# Does a p-i-n diode's microwave resistance need a uniform carrier density?

**Question.** For a forward-biased p-i-n diode I have the formula

$$R_0=\frac{W^2}{(\mu_n+\mu_p)\,I\tau},$$

stated for an intrinsic layer much shorter than the ambipolar diffusion length, $W\ll L$. Where does that condition enter, and what is the first correction without it? My case is a silicon switch diode with $W$ = 5 µm, carrying 10 mA at 300 K.

---

**Answer.** The condition makes the carrier density uniform. It is not needed for $Q=I\tau$. Without it, the first correction is of fourth order in $W/L$:

$$\boxed{R\simeq R_0\left[1+\frac{1+15B^2}{720}\left(\frac{W}{L}\right)^4\right],\qquad B=\frac{\mu_n-\mu_p}{\mu_n+\mu_p}}$$

### Premises

The intrinsic layer fills $-d<x<d$, with $d=W/2$, the p⁺ contact on the left and the n⁺ contact on the right. The model is one-dimensional, with area $A$ and:

- equal electron and hole densities $n(x)$, constant mobilities and the Einstein relation with $V_T=k_BT/q$;
- recombination in the layer alone, at the rate $n/\tau$;
- no electron current into p⁺ and no hole current into n⁺;
- a microwave frequency high enough to leave $n(x)$ at its dc value, with displacement current and contact resistance left out.

$Q$ is the charge of one carrier type.

### Where uniformity enters

The dc current densities are

$$J_n=q\mu_n(nE+V_Tn'),\qquad J_p=q\mu_p(nE-V_Tn').$$

Electron continuity reads $J_n'=qn/\tau$. Since $J_n$ rises from zero at p⁺ to the full $J=I/A$ at n⁺, integration gives

$$Q=qA\int_{-d}^{d}n\,dx=I\tau$$

for any $W/L$.

The microwave field drives a pure drift current through the fixed density, so the slices add in series:

$$R=\int_{-d}^{d}\frac{dx}{qA(\mu_n+\mu_p)\,n(x)}.$$

Let $\bar n=Q/(qAW)$ be the mean density, $s=x/d$ and $\nu(s)=n/\bar n$. Then

$$R=R_0F,\qquad F=\frac12\int_{-1}^{1}\frac{ds}{\nu(s)}.$$

Setting $\nu=1$ gives $F=1$, and this is the step that uses $W\ll L$. Because $\nu$ has mean 1, the Cauchy–Schwarz inequality gives $F\ge1$: at fixed $Q$, non-uniformity can only raise the resistance.

### The actual profile

Eliminating the field gives

$$\frac{J_n}{\mu_n}-\frac{J_p}{\mu_p}=2qV_Tn'.$$

Differentiate this and use $J_n'=-J_p'=qn/\tau$:

$$n''=\frac{n}{L^2},\qquad L^2=\frac{2V_T\tau\,\mu_n\mu_p}{\mu_n+\mu_p}.$$

At the two contacts the same relation fixes the slopes. With $u=d/L=W/(2L)$ they are

$$\nu'(1)=u^2(1-B),\qquad \nu'(-1)=-u^2(1+B).$$

The solution is

$$\nu(s)=u\left[\frac{\cosh us}{\sinh u}-B\,\frac{\sinh us}{\cosh u}\right].$$

It is positive, since $|B|<1$, and its mean is 1.

### The first correction

For small $u$, write $\nu=1+\delta$ with

$$\delta=u^2\left(\frac{s^2}{2}-\frac16-Bs\right)+O(u^4).$$

Now average $1/\nu=1-\delta+\delta^2-\dots$ over the layer. The linear term vanishes because $Q$ fixes the mean density. What remains is the variance:

$$F=1+\langle\delta^2\rangle+O(u^6)=1+u^4\left(\frac1{45}+\frac{B^2}{3}\right)+O(u^6).$$

Substituting $u=W/(2L)$ gives the boxed result. The density changes in order $(W/L)^2$, but the resistance changes in order $(W/L)^4$.

The area cancels from $R_0$, and $F$ depends on $W/L$ and $B$ alone. At fixed $I$ and $\tau$, the resistance therefore stays independent of area with the correction included.

### Size in your diode

I take a model diode with assumed mobilities $\mu_n$ = 1200 and $\mu_p$ = 400 cm²/(V s), and an assumed lifetime of 100 ns. Then:

- $L$ = 12.5 µm and $W/L$ = 0.401;
- $R_0$ = 0.156 Ω;
- the density at the p⁺ end is 3.3 % above the mean;
- the first correction raises $R$ by 0.0171 %.

In that correction, the part from unequal mobilities is 3.75 times the part from the curvature of the profile.

The lifetime sets $L$, so here is the same model with two shorter assumed lifetimes. The last column integrates $1/\nu$ numerically, without expanding in $u$.

| $\tau$ (ns) | $W/L$ | First correction (%) | Full $F-1$ (%) |
|---|---|---|---|
| 100 | 0.401 | 0.0171 | 0.0165 |
| 30 | 0.733 | 0.190 | 0.168 |
| 10 | 1.27 | 1.71 | 1.21 |

For the model diode with the 100 ns lifetime, replacing the actual profile by a uniform density thus changes the resistance by less than one part in a thousand.

The resistance increase $R/R_0-1$ is plotted against $W/L$ at fixed $B$ = 0.50, from the full integral and from the first correction. The two curves nearly coincide at the vertical line, which marks the model diode with the 100 ns lifetime. Towards larger $W/L$ the first correction increasingly overestimates the rise.

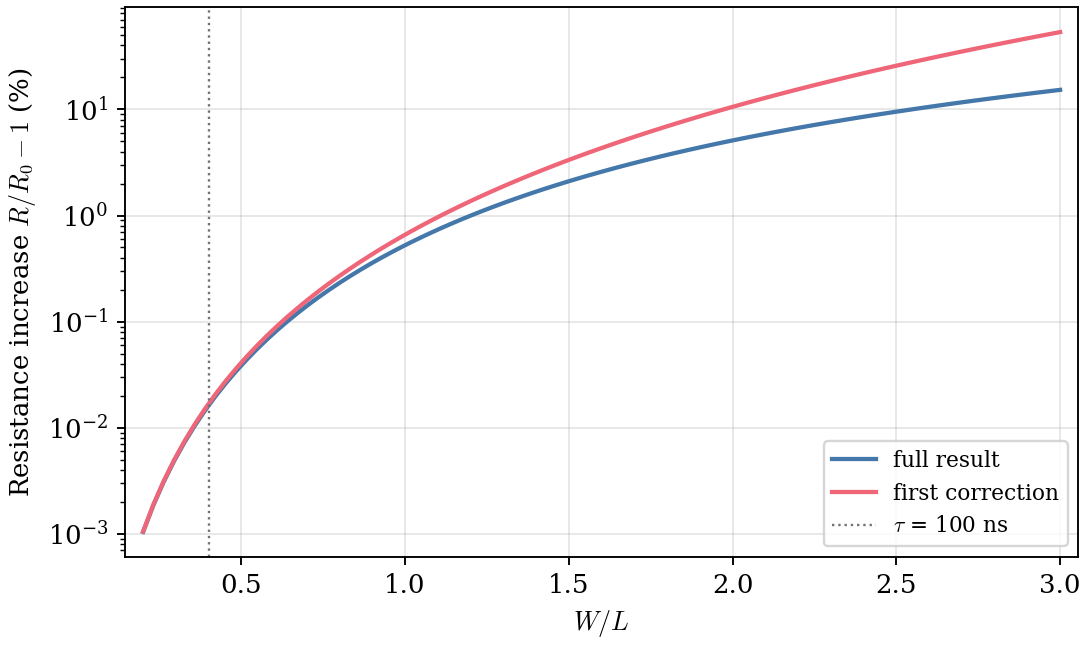

